\section{Long-wave solutal Marangoni threshold in a drying resist layer}

\subsection{Premises and conventions}

A liquid resist layer occupies $0<z<h(t)$, with a rigid base at $z=0$ and a free surface at $z=h$. The local volume fraction of dissolved resist solids is $c$, and $D$ is its diffusivity. The viscosity is $\eta$. The derivation uses the following premises.

\begin{enumerate}
\item The base is impermeable and satisfies no slip.
\item Solvent and solute volumes are additive, so the volume-averaged velocity $(u,w)$ is divergence-free. The flow is creeping, and buoyancy is neglected.
\item Solvent leaves at a uniform volume rate $E>0$ per unit area, independent of composition. Solute does not evaporate.
\item The surface stays flat, and the unperturbed layer has no flow.
\item $D$ and $\eta$ are uniform. The surface tension is a function $\sigma(c)$ of the local surface composition, with slope $S=d\sigma/dc$. A surfactant enters through $S$ alone.
\item Drying is slow: $\mathrm{Pe}=Eh/D\ll1$. The rate $E$ varies no faster than on the drying time $h/E$, and initial transients of duration $h^2/D$ have decayed.
\end{enumerate}

The vertical coordinate points from the base to the surface. A positive surface gradient $G=\partial_z c_0(h)$ therefore means that solute is enriched at the surface. The subscript 0 denotes the unperturbed layer and the subscript 1 a small perturbation. It suffices to treat perturbations that vary along one horizontal direction $x$: the linear problem has no preferred horizontal direction, so any pattern is a superposition of plane waves. Let $k>0$ be the wavenumber and $q=kh$. The control parameter is the Marangoni number
\begin{equation}
M=\frac{S\,G\,h^2}{\eta D}.
\label{eq:M}
\end{equation}
The long-wave result is the leading order for $q\to0$ and $\mathrm{Pe}\to0$ at fixed $M$.

\subsection{Solute profile of the unperturbed layer}

Evaporation without flow lowers the surface at the rate $dh/dt=-E$. The solute flux relative to the moving surface is $-D\partial_z c+Ec$, and it vanishes because solute does not evaporate. The boundary conditions are thus
\begin{equation}
D\,\partial_z c=E\,c\quad(z=h),\qquad \partial_z c=0\quad(z=0).
\label{eq:bc}
\end{equation}
The first condition, applied to the unperturbed layer, fixes the surface gradient,
\begin{equation}
G=\frac{E\,c_s}{D},\qquad c_s=c_0(h).
\label{eq:G}
\end{equation}

Inside the layer $\partial_t c_0=D\partial_z^2c_0$. Integrating this equation over the depth gives
\begin{equation}
\int_0^h\partial_t c_0\,dz=D\,G .
\label{eq:baseint}
\end{equation}
Slow drying makes $\partial_t c_0$ uniform over the depth to leading order. To see this, note that the composition difference across the layer is of order $Gh$ and changes over the time $h/E$, hence at a rate of order $GE$. The mean rate from \eqref{eq:baseint} is $DG/h$. The ratio of the two is $Eh/D=\mathrm{Pe}$. Setting $\partial_t c_0=DG/h$ in the diffusion equation yields $\partial_z^2c_0=G/h$. With zero gradient at the base, two integrations give the parabolic profile
\begin{equation}
\partial_z c_0=\frac{Gz}{h},\qquad c_0=c_b(t)+\frac{Gz^2}{2h},
\label{eq:profile}
\end{equation}
where $c_b$ is the composition at the base.

\subsection{Solute balance over the depth}

With flow, the solute obeys
\begin{equation}
\partial_t c+\partial_x(uc)+\partial_z(wc)=D(\partial_x^2c+\partial_z^2c).
\label{eq:transport}
\end{equation}
The surface is flat and recedes at the rate $E$, while the solvent leaves at the same uniform rate. The liquid velocity therefore satisfies $w=0$ at $z=h$, and $w=0$ holds at the base as well. Differentiating the solute amount per unit area gives
\begin{equation}
\partial_t\int_0^h c\,dz=-E\,c(h)+\int_0^h\partial_t c\,dz .
\label{eq:leibniz}
\end{equation}
Now insert \eqref{eq:transport}. The vertical advection integrates to zero. The vertical diffusion integrates to $D\partial_zc(h)$, which cancels $-Ec(h)$ by \eqref{eq:bc}. What remains is
\begin{equation}
\partial_t\int_0^h c\,dz=\partial_x\int_0^h\left(D\,\partial_xc-u\,c\right)dz .
\label{eq:balance}
\end{equation}
For the unperturbed layer the right side is zero, so its solute amount per unit area is constant. Growth of the perturbed amount
\begin{equation}
A(x,t)=\int_0^hc_1\,dz
\label{eq:A}
\end{equation}
is thus also growth relative to the unperturbed amount. The uniform concentration caused by solvent loss does not count as instability in this measure.

Because $u_0=0$, linearisation of \eqref{eq:balance} gives
\begin{equation}
\partial_tA=D\,\partial_x^2A-\partial_x\int_0^hu_1c_0\,dz .
\label{eq:linbalance}
\end{equation}

\subsection{The slow vertical mode}

The linearised form of \eqref{eq:transport}, after use of $\partial_xu_1+\partial_zw_1=0$, is
\begin{equation}
\partial_tc_1+w_1\,\partial_zc_0=D(\partial_z^2-k^2)c_1 .
\label{eq:linlocal}
\end{equation}
The surface flow is driven by a horizontal composition gradient, which is proportional to $k$. Continuity supplies another factor $k$ in $w_1$. At fixed $M$ the advection term is therefore of order $q^2Dc_1/h^2$, as is horizontal diffusion.

In the limit $q,\mathrm{Pe}\to0$, \eqref{eq:linlocal} reduces to vertical diffusion between boundaries without flux. Its modes are $\cos(n\pi z/h)$, with decay rates $n^2\pi^2D/h^2$ for $n=0,1,2,\ldots$. Every mode with $n\geq1$ decays at a rate that stays finite in units of $D/h^2$. The mode $n=0$ has zero rate in this limit, so the small terms decide its fate. For this mode
\begin{equation}
c_1=a(x,t)\left[1+O(q^2,\mathrm{Pe})\right],\qquad A=h\,a\left[1+O(q^2,\mathrm{Pe})\right].
\label{eq:uniform}
\end{equation}
The integrated balance \eqref{eq:linbalance} then gives the growth rate without the small vertical variation of $c_1$ having to be computed.

\subsection{Flow driven by the surface-tension gradient}

For $q\to0$ the vertical pressure difference is of relative order $q^2$, so the pressure $p_1$ depends on $x$ alone. The horizontal momentum equation is
\begin{equation}
\eta\,\partial_z^2u_1=\partial_xp_1 .
\label{eq:stokes}
\end{equation}
The velocity vanishes at the base. At the surface the viscous stress balances the gradient of surface tension,
\begin{equation}
\eta\,\partial_zu_1=S\,\partial_xa\qquad(z=h).
\label{eq:stress}
\end{equation}
Integrating continuity over the depth, with $w_1=0$ at both boundaries, gives $\partial_x\int_0^hu_1dz=0$. For a wave with $k\neq0$ the horizontal volume flux itself must then vanish:
\begin{equation}
\int_0^hu_1\,dz=0 .
\label{eq:noflux}
\end{equation}

The solution of \eqref{eq:stokes} with no slip is
\begin{equation}
u_1=\frac{\partial_xp_1}{2\eta}z^2+Bz .
\label{eq:ugeneral}
\end{equation}
Condition \eqref{eq:noflux} gives $B=-h\,\partial_xp_1/(3\eta)$. Condition \eqref{eq:stress} then reads $\tfrac23h\,\partial_xp_1=S\,\partial_xa$. Hence
\begin{equation}
\partial_xp_1=\frac{3S}{2h}\partial_xa,\qquad
u_1=\frac{S\,\partial_xa}{4\eta}\left(\frac{3z^2}{h}-2z\right).
\label{eq:u}
\end{equation}
The bracket is positive for $z>2h/3$ and negative for $0<z<2h/3$. If $S>0$, the upper liquid moves towards larger $a$ and the lower liquid moves away from it. With $G>0$ the upper liquid carries more solute, so this circulation reinforces the composition difference.

\subsection{Growth rate and threshold}

The advective solute flux follows from \eqref{eq:profile} and \eqref{eq:u}. The constant $c_b$ drops out by \eqref{eq:noflux}, and
\begin{align}
\int_0^hu_1c_0\,dz
&=\frac{SG\,\partial_xa}{8\eta h}\int_0^h\left(\frac{3z^4}{h}-2z^3\right)dz \nonumber\\
&=\frac{SG\,\partial_xa}{8\eta h}\left(\frac35-\frac12\right)h^4
=\frac{SGh^3}{80\,\eta}\,\partial_xa .
\label{eq:flux}
\end{align}
Insert this in \eqref{eq:linbalance} and replace $a$ by $A/h$:
\begin{equation}
\partial_tA=D\left(1-\frac{M}{80}\right)\partial_x^2A .
\label{eq:effective}
\end{equation}
The perturbation thus obeys a diffusion equation with effective diffusivity $D(1-M/80)$. A wave $A\propto\cos kx$ grows at the instantaneous rate
\begin{equation}
s=\frac1A\frac{dA}{dt}=Dk^2\left(\frac{M}{80}-1\right).
\label{eq:rate}
\end{equation}
This rate is positive when
\begin{equation}
\boxed{\;\frac{d\sigma}{dc}\,\frac{G\,h^2}{\eta D}>80\;}
\label{eq:threshold}
\end{equation}
which is the threshold for long-wave convection. All quantities take their current values, since $h$ and $G$ change during drying.

The number in \eqref{eq:threshold} belongs to the parabolic profile and to $G$ taken at the surface. If the profile were $c_0=c_b+Gz$, with the same gradient at every depth, the integral of $u_1c_0$ would be
\begin{equation}
\frac{SG\,\partial_xa}{4\eta}\left(\frac34-\frac23\right)h^3=\frac{SGh^3}{48\,\eta}\,\partial_xa,
\label{eq:linear}
\end{equation}
and the threshold would be 48. The parabolic profile has a smaller gradient below the surface, so it needs a larger surface gradient.

\subsection{Neutral curve at finite wavenumber}

The flow can also be solved without the long-wave approximation. This provides a second route to the threshold and shows how the neutral value changes with $q$. Take $\mathrm{Pe}\to0$ at fixed $q$, so that the profile is steady on the time scale of the perturbation and $\partial_zc_1=0$ at both boundaries. Consider a stationary neutral wave, $\partial_tc_1=0$, and let $y=z/h$.

Eliminating pressure from the creeping-flow equations gives $(d^2/dy^2-q^2)^2w_1=0$. The conditions $w_1=dw_1/dy=0$ at $y=0$ and $w_1=0$ at $y=1$ leave one free factor. The solution is proportional to
\begin{equation}
f(y)=\sinh qy-qy\cosh qy+(q\coth q-1)\,y\sinh qy .
\label{eq:f}
\end{equation}
The $x$ derivative of the tangential stress balance, combined with continuity and $w_1(h)=0$, reads $\eta\,\partial_z^2w_1=k^2S\,c_1$ at $z=h$. Therefore
\begin{equation}
w_1=\frac{q^2S\,c_1(h)}{\eta}\,\frac{f(y)}{f''(1)},\qquad
f''(1)=\frac{2q\,(q-\sinh q\cosh q)}{\sinh q}.
\label{eq:wfinite}
\end{equation}

With $\partial_zc_0=Gy$, the neutral form of \eqref{eq:linlocal} is
\begin{equation}
\frac{d^2c_1}{dy^2}-q^2c_1=\frac{h^2G}{D}\,y\,w_1 .
\label{eq:neutral}
\end{equation}
Multiply by $\cosh qy$ and integrate from 0 to 1. Two integrations by parts with $dc_1/dy=0$ at both ends turn the left side into $-q\sinh q\;c_1(h)$, because $\cosh qy$ solves the homogeneous equation. The right side is $Mq^2c_1(h)J/f''(1)$, with
\begin{equation}
J(q)=\int_0^1y\,f(y)\cosh qy\,dy .
\label{eq:J}
\end{equation}
If $c_1(h)$ were zero, the flow would vanish and \eqref{eq:neutral} with its boundary conditions would leave $c_1=0$. For a nonzero wave $c_1(h)$ can thus be divided out, and \eqref{eq:wfinite} gives
\begin{equation}
M_n(q)=\frac{2(\sinh q\cosh q-q)}{J(q)} .
\label{eq:Mn}
\end{equation}

For small $q$, expansion of \eqref{eq:f} gives
\begin{equation}
f=\frac{q^3}{3}(y^2-y^3)+q^5\left(-\frac{y^5}{30}+\frac{y^4}{18}-\frac{y^2}{45}\right)+O(q^7).
\label{eq:fseries}
\end{equation}
Multiplication by $y(1+q^2y^2/2)$ and integration yield
\begin{equation}
J=\frac{q^3}{60}\left(1+\frac{11}{63}q^2\right)+O(q^7).
\label{eq:Jseries}
\end{equation}
The numerator of \eqref{eq:Mn} is $\tfrac43q^3(1+\tfrac15q^2)+O(q^7)$. The quotient is
\begin{equation}
M_n=80\left(1+\frac{8}{315}q^2\right)+O(q^4).
\label{eq:Mnseries}
\end{equation}
The limit $q\to0$ reproduces \eqref{eq:threshold}, and the positive coefficient of $q^2$ shows that the neutral value rises as the wavelength is shortened from the long-wave limit. Evaluation of \eqref{eq:Mn} gives $M_n=$ 82.7 at $q=1$, 95.9 at $q=2$ and 180 at $q=4$.

The full neutral curve rises more steeply than its long-wave expansion, which gives only 88.1 at $q=2$ and 113 at $q=4$. The figure shows $M_n(q)$ from \eqref{eq:Mn} and the expansion \eqref{eq:Mnseries} through order $q^2$, both for the parabolic profile in the limit $\mathrm{Pe}\to0$. Towards small $q$ the two curves merge and approach the horizontal line, which marks the long-wave threshold \eqref{eq:threshold}.

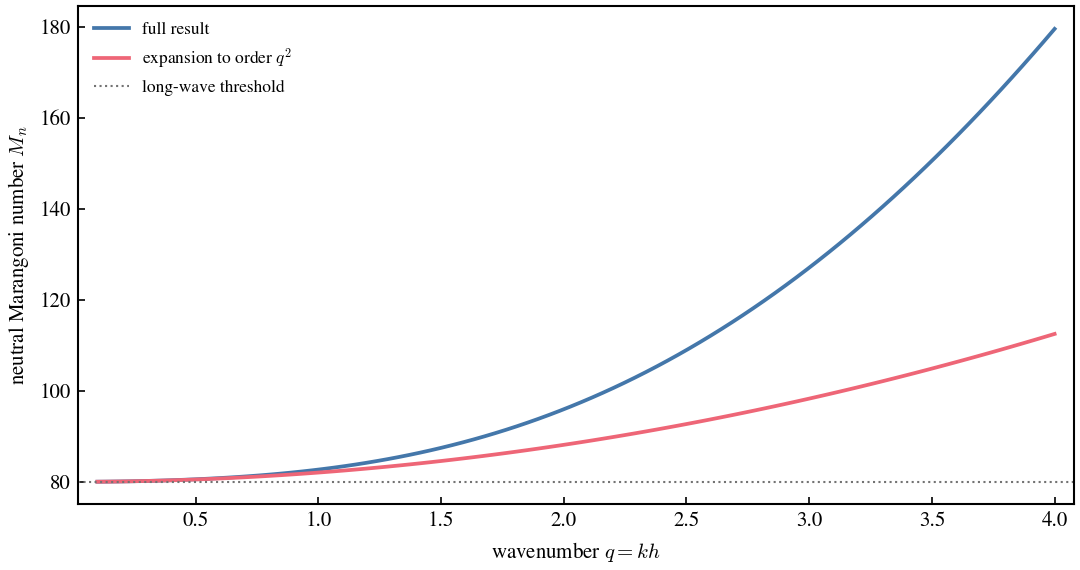

\subsection{Effect of a fluorinated surfactant}

In this model the surfactant changes the slope $S$ of the surface tension with solids fraction. Substituting \eqref{eq:G} in \eqref{eq:threshold} gives the critical slope
\begin{equation}
S_c=\frac{80\,\eta D}{Gh^2}=\frac{80\,\eta D^2}{E\,c_s\,h^2}.
\label{eq:Sc}
\end{equation}
Drying gives $G>0$, which leads to three cases.

\begin{enumerate}
\item For $S>S_c$, long waves grow.
\item For $0<S<S_c$, the Marangoni flow still reinforces composition differences, but horizontal diffusion removes them faster. Long waves decay. A surfactant that reduces the slope below $S_c$ is sufficient, and the slope need not reach zero.
\item For $S<0$, $M$ is negative and the effective diffusivity in \eqref{eq:effective} exceeds $D$. The reversed flow then levels the composition faster than diffusion alone.
\end{enumerate}

\subsection{Numerical illustration}

Consider a model resist layer of thickness 5000 nm with a surface solids fraction of 0.1, drying at $E=$ 1000 nm/s. The assumed viscosity is 0.005 Pa\,s and the assumed diffusivity is 10⁻¹⁰ m$^2$/s. The assumed slope $S$ is 0.01 N/m without surfactant, 0.001 N/m with a surfactant that reduces it, and −0.002 N/m with one that reverses it. The other parameters are kept the same in all three cases.

The slow-drying parameter is $\mathrm{Pe}=$ 0.0500. Equation \eqref{eq:G} gives a surface gradient $G=$ 1000 m$^{-1}$, and \eqref{eq:Sc} gives a critical slope $S_c=$ 0.00160 N/m. For a composition wave of wavelength 0.2 mm, $q=$ 0.157. Equations \eqref{eq:M} and \eqref{eq:rate} then give the following values.

\begin{center}
\begin{tabular}{lccc}
\hline
Layer & $S$ (N/m) & $M$ & $s$ (s$^{-1}$)\\
\hline
No surfactant & 0.01 & 500 & 0.518\\
Reduced slope & 0.001 & 50 & −0.0370\\
Reversed slope & −0.002 & −100 & −0.222\\
\hline
\end{tabular}
\end{center}

Without surfactant the model layer lies above the threshold. Its instantaneous growth time $1/s$ is 1.93 s, shorter than the drying time $h/E=$ 5 s. The reduced slope is still positive but lies below $S_c$, so the wave decays. The reversed slope makes it decay faster still. At this stage of drying, long composition waves in the model layer decay if the surfactant brings $d\sigma/dc$ below 0.00160 N/m.